\section*{Origin dependence of length and velocity rotational strengths}

\textbf{Student:} I place a chiral solute in a large solvent cluster and put the coordinate origin at the centre of the cluster. The rotational strength contains the orbital angular momentum, which is measured from that origin. How can the result be a property of the solute, wherever it sits?

\textbf{Lecturer:} That needs a proof, so let us fix the premises. We use SI units and take $N$ nonrelativistic electrons of charge $-e$ and mass $m$, with clamped nuclei and no static magnetic field:
\begin{equation}
H=\sum_{i=1}^{N}\frac{\mathbf p_i^{2}}{2m}+V(\mathbf r_1,\dots,\mathbf r_N).
\label{eq:H}
\end{equation}
The potential $V$ is real, independent of spin and multiplicative, so it commutes with every position. The states $|0\rangle$ and $|n\rangle$ are normalised and orthogonal. They are smooth and decay fast enough for the operators below to act as Hermitian operators with finite matrix elements. They need not be eigenstates of $H$. Their energies $E_0$ and $E_n$ are the expectation values of $H$, and $\omega=(E_n-E_0)/\hbar$ is positive.

Write $\mathbf r=\sum_i\mathbf r_i$, $\mathbf p=\sum_i\mathbf p_i$ and $\mathbf L=\sum_i\mathbf r_i\times\mathbf p_i$, and define three transition vectors,
\begin{equation}
\mathbf d=\langle n|\mathbf r|0\rangle,\qquad
\mathbf P=\langle n|\mathbf p|0\rangle,\qquad
\boldsymbol\Lambda=\langle n|\mathbf L|0\rangle .
\label{eq:vectors}
\end{equation}
By Hermiticity, exchanging the two states conjugates each vector. Our dot and cross products contain no implied conjugation.

The electric dipole operator is $\boldsymbol\mu=-e\mathbf r$ and the orbital magnetic dipole operator is $\mathbf M=-e\mathbf L/2m$. For randomly oriented systems, and to first order in the wave vector of the light, Rosenfeld's theorem makes the circular dichroism of a transition between nondegenerate eigenstates proportional to
\begin{equation}
R_L=\mathrm{Im}\bigl(\langle0|\boldsymbol\mu|n\rangle\cdot\langle n|\mathbf M|0\rangle\bigr)
=\frac{e^{2}}{2m}\,\mathrm{Im}\bigl(\mathbf d^{*}\cdot\boldsymbol\Lambda\bigr).
\label{eq:RL}
\end{equation}
We adopt this expression as the definition of the length form for any pair of states.

\textbf{Student:} That is already a complete formula. Where does a second one come from?

\textbf{Lecturer:} From a commutator. For each Cartesian coordinate of each electron, $[p_x^2,x]=-2i\hbar p_x$, and $V$ commutes with $x$. Hence
\begin{equation}
[H,\mathbf r]=-\frac{i\hbar}{m}\,\mathbf p .
\label{eq:comm}
\end{equation}
If both states are eigenstates, $H$ acts to the left as $E_n$ and to the right as $E_0$, so $\langle n|[H,\mathbf r]|0\rangle=\hbar\omega\,\mathbf d$. This gives the hypervirial relation
\begin{equation}
\mathbf P=im\omega\,\mathbf d .
\label{eq:hyper}
\end{equation}
Its conjugate reads $\mathbf d^{*}=i\mathbf P^{*}/(m\omega)$. Insert that in Eq.~\eqref{eq:RL} and use $\mathrm{Im}(iz)=\mathrm{Re}\,z$. The result is the velocity form,
\begin{equation}
R_V=\frac{e^{2}}{2m^{2}\omega}\,\mathrm{Re}\bigl(\mathbf P^{*}\cdot\boldsymbol\Lambda\bigr).
\label{eq:RV}
\end{equation}
For eigenstates the two forms are equal. For other states they are two separate definitions.

\textbf{Student:} Both contain $\boldsymbol\Lambda$, so I expect both to change when I move the origin.

\textbf{Lecturer:} Move it to the point $\mathbf a$, keeping the physical states and their energies fixed. Each position becomes $\mathbf r_i-\mathbf a$ and each momentum is unchanged. The summed operators become $\mathbf r-N\mathbf a$, $\mathbf p$ and $\mathbf L-\mathbf a\times\mathbf p$. The constant $N\mathbf a$ has no transition element, because $\langle n|0\rangle=0$. Therefore
\begin{equation}
\mathbf d(\mathbf a)=\mathbf d,\qquad
\mathbf P(\mathbf a)=\mathbf P,\qquad
\boldsymbol\Lambda(\mathbf a)=\boldsymbol\Lambda-\mathbf a\times\mathbf P .
\label{eq:shift}
\end{equation}
Now use the triple-product identity $\mathbf A\cdot(\mathbf a\times\mathbf B)=-\mathbf a\cdot(\mathbf A\times\mathbf B)$. Since $\mathbf a$ is real, it can be taken outside the real and imaginary parts:
\begin{align}
R_L(\mathbf a)-R_L(\mathbf 0)&=\frac{e^{2}}{2m}\,\mathbf a\cdot\mathrm{Im}\bigl(\mathbf d^{*}\times\mathbf P\bigr),
\label{eq:dRL}\\
R_V(\mathbf a)-R_V(\mathbf 0)&=\frac{e^{2}}{2m^{2}\omega}\,\mathbf a\cdot\mathrm{Re}\bigl(\mathbf P^{*}\times\mathbf P\bigr).
\label{eq:dRV}
\end{align}
We made no expansion in $\mathbf a$, so these equations hold for shifts of any size. The length form changes through $\langle0|\mathbf r|n\rangle\times\langle n|\mathbf p|0\rangle$, a product of elements of two different operators. The velocity form involves one vector and its own conjugate.

\textbf{Student:} You want to say that a vector crossed with itself vanishes. But $\mathbf P$ is complex, and $\mathbf P^{*}\times\mathbf P$ need not be zero.

\textbf{Lecturer:} It need not be, but its real part is. Write $\mathbf P=\mathbf P'+i\mathbf P''$ with real vectors $\mathbf P'$ and $\mathbf P''$. Then
\begin{equation}
\mathbf P^{*}\times\mathbf P=i\,\mathbf P'\times\mathbf P''-i\,\mathbf P''\times\mathbf P'=2i\,\mathbf P'\times\mathbf P'' ,
\label{eq:imag}
\end{equation}
which has no real part. Equation~\eqref{eq:dRV} becomes
\begin{equation}
R_V(\mathbf a)=R_V(\mathbf 0).
\label{eq:inv}
\end{equation}
This step did not use the Schr\"odinger equation. It holds for any wavefunctions, real or complex, provided that the same pair is used in $\mathbf P$ and in $\boldsymbol\Lambda$.

\textbf{Student:} And the length form? It is the one in Rosenfeld's theorem, so it had better be invariant for eigenstates.

\textbf{Lecturer:} Define the hypervirial defect $\boldsymbol\Delta=\mathbf P-im\omega\mathbf d$ and substitute for $\mathbf P$ in Eq.~\eqref{eq:dRL}. The part $im\omega\mathbf d$ contributes $m\omega\,\mathrm{Re}(\mathbf d^{*}\times\mathbf d)$ to the imaginary part of the cross product, and this is zero by the argument of Eq.~\eqref{eq:imag}. What remains is
\begin{equation}
R_L(\mathbf a)-R_L(\mathbf 0)=\frac{e^{2}}{2m}\,\mathbf a\cdot\mathrm{Im}\bigl(\mathbf d^{*}\times\boldsymbol\Delta\bigr).
\label{eq:defectshift}
\end{equation}
For eigenstates $\boldsymbol\Delta=\mathbf 0$, and the length form is invariant.

\textbf{Student:} I obtain my states by diagonalising $H$ in a finite basis. They are eigenvectors, so my defect should vanish.

\textbf{Lecturer:} They are eigenvectors of the projection of $H$ on your basis. Introduce the residuals $|\rho_k\rangle=(H-E_k)|k\rangle$ for $k=0,n$. Then
\begin{equation}
\langle n|[H,\mathbf r]|0\rangle=\hbar\omega\,\mathbf d+\langle\rho_n|\mathbf r|0\rangle-\langle n|\mathbf r|\rho_0\rangle ,
\end{equation}
and Eq.~\eqref{eq:comm} gives
\begin{equation}
\boldsymbol\Delta=\frac{im}{\hbar}\Bigl(\langle\rho_n|\mathbf r|0\rangle-\langle n|\mathbf r|\rho_0\rangle\Bigr).
\label{eq:residual}
\end{equation}
Diagonalisation makes both residuals orthogonal to the basis. If every component of $\mathbf r$ carries both states into the span of the basis, both terms vanish. If $\mathbf r$ carries a state partly outside that span, the outside part can overlap a residual and leave a defect.

\textbf{Student:} Then the length form is invariant if and only if the hypervirial relation holds?

\textbf{Lecturer:} The relation is sufficient, but it is not necessary. By Eq.~\eqref{eq:dRL}, invariance under all shifts is equivalent to $\mathrm{Im}(\mathbf d^{*}\times\mathbf P)=\mathbf 0$, which is a weaker condition. To see its meaning, take real wavefunctions from here on. Then $\mathbf d$ is real, while $\mathbf P$ and $\boldsymbol\Lambda$ are imaginary, because $\mathbf p$ and $\mathbf L$ are $i$ times real operators. Define real vectors $\mathbf v$ and $\mathbf s$ by $\mathbf P=im\omega\mathbf v$ and $\boldsymbol\Lambda=im\omega\mathbf s$. Our results become
\begin{equation}
R_L(\mathbf a)=\frac{e^{2}\omega}{2}\bigl[\mathbf d\cdot\mathbf s+\mathbf a\cdot(\mathbf d\times\mathbf v)\bigr],\qquad
R_V=\frac{e^{2}\omega}{2}\,\mathbf v\cdot\mathbf s .
\label{eq:real}
\end{equation}
The hypervirial relation says $\mathbf v=\mathbf d$. Invariance asks for $\mathbf d\times\mathbf v=\mathbf 0$, so the two vectors may differ in length as long as they are collinear. Suppose, for example, that both states are unchanged by a twofold rotation, which is a symmetry that a chiral solute can have. Then $\mathbf d$ and $\mathbf v$ are unchanged by that rotation, both lie along its axis, and $R_L$ is invariant whatever the residuals are.

\textbf{Student:} Without such symmetry the vectors may still be nearly collinear. Surely a small angle means a small error.

\textbf{Lecturer:} The angle is multiplied by the distance. If $\chi$ is the angle between $\mathbf d$ and $\mathbf v$, Eq.~\eqref{eq:real} gives
\begin{equation}
\bigl|R_L(\mathbf a)-R_L(\mathbf 0)\bigr|\le\frac{e^{2}\omega}{2}\,|\mathbf a|\,|\mathbf d|\,|\mathbf v|\sin\chi ,
\label{eq:bound}
\end{equation}
with equality for shifts along $\mathbf d\times\mathbf v$. Shifts perpendicular to that direction have no effect. When $\mathbf d\times\mathbf v\neq\mathbf 0$, the length form is a linear function of $\mathbf a$ plus a constant, so it takes every real value. In particular, there is a plane of origins on which it vanishes, and its sign is opposite on the two sides of that plane.

Compare this with inversion, which turns the solute into its enantiomer. Inversion reverses $\mathbf d$ and leaves $\boldsymbol\Lambda$ unchanged, so it reverses $R_L$. A shift of origin can thus produce the sign of the enantiomer without any change of handedness.

\textbf{Student:} But I never move the origin. It stays at the centre of the cluster, and the solute moves.

\textbf{Lecturer:} Translate the solute rigidly by $\mathbf b$, together with its wavefunctions and the potential that binds its electrons. The states are multiplied by the unitary operator $T=\exp(-i\mathbf b\cdot\mathbf p/\hbar)$, for which
\begin{equation}
T^{\dagger}\mathbf rT=\mathbf r+N\mathbf b,\qquad
T^{\dagger}\mathbf pT=\mathbf p,\qquad
T^{\dagger}\mathbf LT=\mathbf L+\mathbf b\times\mathbf p .
\label{eq:translate}
\end{equation}
The energies are unchanged, and the transition vectors are those of Eq.~\eqref{eq:shift} with $\mathbf a=-\mathbf b$. Displacing the solute is equivalent to shifting the origin the opposite way.

\textbf{Student:} Then show me a case in which I can also find the eigenstates. Otherwise I cannot tell which form is closer to the answer.

\textbf{Lecturer:} Take a model solute with two electrons, treated as distinguishable. Measured from the midpoint of the solute, they are bound at $\mathbf C_1=-\tfrac12\ell\,\hat{\mathbf z}$ and $\mathbf C_2=\tfrac12\ell\,\hat{\mathbf z}$. They oscillate along the skew directions $\mathbf u_1=\hat{\mathbf x}$ and $\mathbf u_2=\cos\theta\,\hat{\mathbf x}+\sin\theta\,\hat{\mathbf y}$ of a right-handed frame, with coordinates $q_j$ and conjugate momenta $\pi_j$. This motion has the Hamiltonian
\begin{equation}
H=\sum_{j=1}^{2}\Bigl(\frac{\pi_j^{2}}{2m}+\frac{m\omega_j^{2}q_j^{2}}{2}\Bigr)+J\,\frac{q_1q_2}{\sigma_1\sigma_2},\qquad
\sigma_j=\sqrt{\frac{\hbar}{2m\omega_j}} ,
\label{eq:model}
\end{equation}
where $0<2J<\hbar\sqrt{\omega_1\omega_2}$, so that the potential has a stable minimum. The transverse motions are harmonic, uncoupled and in their ground states. The solvent cluster enters through the values of $\omega_1$, $\omega_2$ and $J$, which we take to be the same at every position of the solute.

Terms linear in a transverse coordinate or momentum average to zero. Purely transverse terms drop out because the two states are orthogonal, and $\mathbf u_j\times\mathbf u_j=\mathbf 0$ removes the term $q_j\pi_j$ from $\mathbf L$. In the transition elements we may therefore use
\begin{equation}
\mathbf r\to\sum_j q_j\mathbf u_j,\qquad
\mathbf p\to\sum_j \pi_j\mathbf u_j,\qquad
\mathbf L\to\sum_j \pi_j\,\mathbf C_j\times\mathbf u_j .
\label{eq:ops}
\end{equation}

Now diagonalise in the basis $|00\rangle$, $|10\rangle$, $|01\rangle$, labelled by the quanta of the uncoupled oscillators. The coupling changes each quantum number by one, so $|00\rangle$ does not mix with the other two and serves as $|0\rangle$. Relative to $E_0$, the excited block has diagonal elements $\hbar\omega_1$ and $\hbar\omega_2$ and off-diagonal element $J$. Take its lower state, $|n\rangle=c_1|10\rangle+c_2|01\rangle$.

For a real symmetric $2\times2$ matrix $A$ with eigenvalues $\lambda_-<\lambda_+$, the projector on the lower eigenvector is $(\lambda_+-A)/(\lambda_+-\lambda_-)$. Its off-diagonal element is the product of the two components of that eigenvector. Hence
\begin{equation}
\hbar\omega=\frac{\hbar(\omega_1+\omega_2)-W}{2},\qquad
c_1c_2=-\frac{J}{W},\qquad
W=\sqrt{\hbar^{2}(\omega_2-\omega_1)^{2}+4J^{2}} .
\label{eq:lower}
\end{equation}
The oscillator elements are $\langle1|q_j|0\rangle=\sigma_j$ and $\langle1|\pi_j|0\rangle=im\omega_j\sigma_j$. With $x_j=c_j\sigma_j$ they give
\begin{equation}
\mathbf d=\sum_j x_j\mathbf u_j,\qquad
\mathbf v=\sum_j\frac{\omega_j}{\omega}\,x_j\mathbf u_j,\qquad
\mathbf s=\sum_j\frac{\omega_j}{\omega}\,x_j\,\mathbf C_j\times\mathbf u_j .
\label{eq:dvs}
\end{equation}

\textbf{Student:} Each uncoupled oscillator obeys the hypervirial relation. What has the basis left out?

\textbf{Lecturer:} The state $|11\rangle$. The eigenvector equations are $\hbar(\omega_1-\omega)c_1=-Jc_2$ and $\hbar(\omega_2-\omega)c_2=-Jc_1$, so
\begin{equation}
\boldsymbol\Delta=im\omega(\mathbf v-\mathbf d)=-\frac{imJ}{\hbar}\bigl(c_2\sigma_1\mathbf u_1+c_1\sigma_2\mathbf u_2\bigr).
\label{eq:modeldefect}
\end{equation}
This is the second term of Eq.~\eqref{eq:residual}, with the ground-state residual $|\rho_0\rangle=J|11\rangle$.

To evaluate the rotational strengths, note that $\mathbf u_j\cdot(\mathbf C_j\times\mathbf u_j)=0$, that $\mathbf u_1\cdot(\mathbf C_2\times\mathbf u_2)=\mathbf u_2\cdot(\mathbf C_1\times\mathbf u_1)=-\tfrac12\ell\sin\theta$, and that $\mathbf u_1\times\mathbf u_2=\sin\theta\,\hat{\mathbf z}$. Therefore
\begin{equation}
\begin{aligned}
\mathbf d\cdot\mathbf s&=-\frac{\omega_1+\omega_2}{2\omega}\,\ell\,x_1x_2\sin\theta,\\
\mathbf v\cdot\mathbf s&=-\frac{\omega_1\omega_2}{\omega^{2}}\,\ell\,x_1x_2\sin\theta,\\
\mathbf d\times\mathbf v&=\frac{\omega_2-\omega_1}{\omega}\,x_1x_2\sin\theta\;\hat{\mathbf z}.
\end{aligned}
\label{eq:products}
\end{equation}
Put the midpoint of the solute at $\mathbf b$ from the cluster centre, so that the cluster centre corresponds to $\mathbf a=-\mathbf b$. Insert $x_1x_2=-\hbar J/(2mW\sqrt{\omega_1\omega_2})$ in Eq.~\eqref{eq:products} and the result in Eq.~\eqref{eq:real}. With $R_*=e^{2}\hbar\ell\sin\theta/4m$ and $\omega_1\neq\omega_2$,
\begin{equation}
R_L=R_L^{\mathrm c}\Bigl(1+\frac{b_z}{b_0}\Bigr),\qquad
R_L^{\mathrm c}=R_*\frac{J}{W}\frac{\omega_1+\omega_2}{2\sqrt{\omega_1\omega_2}},\qquad
b_0=\frac{\ell\,(\omega_1+\omega_2)}{2(\omega_2-\omega_1)},
\label{eq:modelRL}
\end{equation}
whereas
\begin{equation}
R_V=R_*\frac{J}{W}\frac{\sqrt{\omega_1\omega_2}}{\omega}.
\label{eq:modelRV}
\end{equation}

\textbf{Student:} The defect carries a factor $J$. For weak coupling the problem should go away.

\textbf{Lecturer:} The rotational strength carries that factor too. The length form changes sign at $b_z=-b_0$, and $b_0$ does not contain $J$, so weakening the coupling does not move that point. What removes the dependence is $\omega_1=\omega_2$, for which the cross product in Eq.~\eqref{eq:products} vanishes. In that case $\mathbf v=(\omega_1/\omega)\mathbf d$ with $\hbar\omega=\hbar\omega_1-J$. The hypervirial relation fails and the length form is nevertheless invariant, which proves that the relation is not necessary.

\textbf{Student:} You still owe me the eigenstates.

\textbf{Lecturer:} The potential in Eq.~\eqref{eq:model} is $\tfrac12m\sum_{jk}q_jK_{jk}q_k$, with $K_{jj}=\omega_j^{2}$ and $K_{12}=K_{21}=\kappa=2J\sqrt{\omega_1\omega_2}/\hbar$. An orthogonal transformation separates it into two normal modes. Let $\Omega^{2}$ be the lower eigenvalue of $K$ and $(\xi_1,\xi_2)$ its normalised eigenvector. The projector formula gives
\begin{equation}
\Omega^{2}=\frac{\omega_1^{2}+\omega_2^{2}-G}{2},\qquad
\xi_1\xi_2=-\frac{\kappa}{G},\qquad
G=\sqrt{(\omega_2^{2}-\omega_1^{2})^{2}+4\kappa^{2}} .
\label{eq:modes}
\end{equation}
For the transition that puts one quantum into this mode, $\langle n|q_j|0\rangle=\xi_j\sqrt{\hbar/2m\Omega}$ and $\langle n|\pi_j|0\rangle=im\Omega\langle n|q_j|0\rangle$. Equations~\eqref{eq:dvs} and~\eqref{eq:products} then apply with $\omega_1$, $\omega_2$ and $\omega$ all replaced by $\Omega$, and with $x_1x_2=-\hbar\kappa/(2m\Omega G)$. Now $\mathbf v=\mathbf d$, and both forms give, at every position,
\begin{equation}
R_{\mathrm{eig}}=R_*\frac{\kappa}{G}.
\label{eq:Reig}
\end{equation}

\textbf{Student:} Can the sign change really occur inside a cluster?

\textbf{Lecturer:} Assume the model parameters $\hbar\omega_1=5.0$~eV, $\hbar\omega_2=5.5$~eV, $J=0.2$~eV, $\ell=0.3$~nm and $\theta=60^{\circ}$, and assume a cluster radius of 5~nm. The results belong to this model. The excitation energy is 4.930~eV in the three-state basis and 4.926~eV for the eigenstates, and $b_0=3.15$~nm. Move the solute along $z$, keeping the origin at the cluster centre. In units of $ea_0\mu_B$, where $a_0$ is the Bohr radius and $\mu_B=e\hbar/2m$, Eqs.~\eqref{eq:modelRL}, \eqref{eq:modelRV} and~\eqref{eq:Reig} give:

\begin{center}
\begin{tabular}{rrrr}
\hline
$b_z$ (nm) & $R_L$ & $R_V$ & $R_{\mathrm{eig}}$\\
\hline
$-4$ & $-0.207$ & $0.816$ & $0.766$\\
$-2$ & $0.280$ & $0.816$ & $0.766$\\
$0$ & $0.768$ & $0.816$ & $0.766$\\
$2$ & $1.255$ & $0.816$ & $0.766$\\
$4$ & $1.742$ & $0.816$ & $0.766$\\
\hline
\end{tabular}
\end{center}

The length form passes through zero inside the cluster. In the first row it has the sign of the enantiomer, and in the last it is more than twice $R_{\mathrm{eig}}$, although every row describes the same solute with the same internal wavefunctions.

The plot below follows the three rotational strengths as the solute moves along $z$, with the model parameters above and the origin held at the cluster centre. The length form is a sloping straight line that crosses zero at $b_z=-b_0=-3.15$~nm and has the sign of the enantiomer beyond that point. The velocity form stays at $0.816\,ea_0\mu_B$ at every position, a little above $R_{\mathrm{eig}}=0.766\,ea_0\mu_B$.

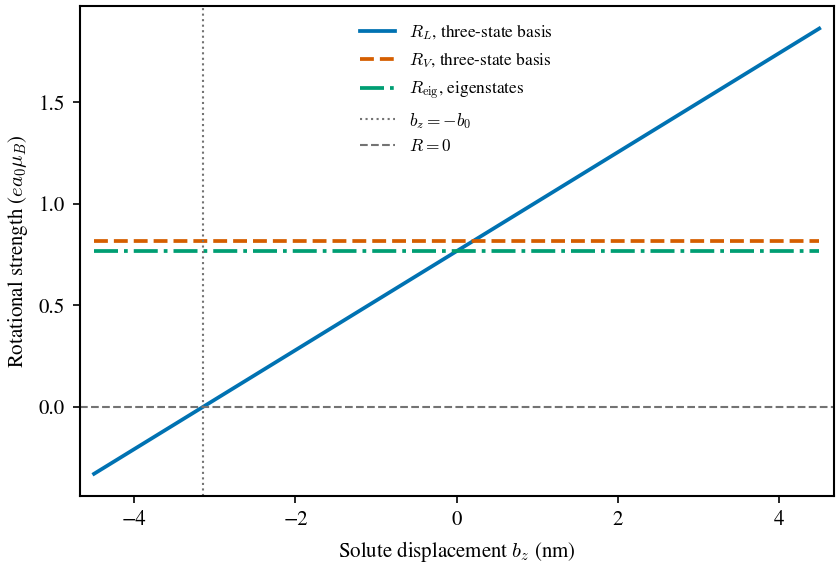

\textbf{Student:} Yet in the middle row the length form is the better one. It exceeds $R_{\mathrm{eig}}$ by 0.18\%, while the velocity form exceeds it by 6.4\%.

\textbf{Lecturer:} Yes. Equation~\eqref{eq:inv} makes the error of the velocity form independent of the origin, and puts no bound on its size. The two errors have equal magnitude where $R_L=R_V$ or $R_L=2R_{\mathrm{eig}}-R_V$. Solving Eq.~\eqref{eq:modelRL} for these two values shows that the length form is closer to $R_{\mathrm{eig}}$ for $b_z$ between $-0.21$~nm and $0.20$~nm. Everywhere in the model cluster outside that slab, the velocity form is closer.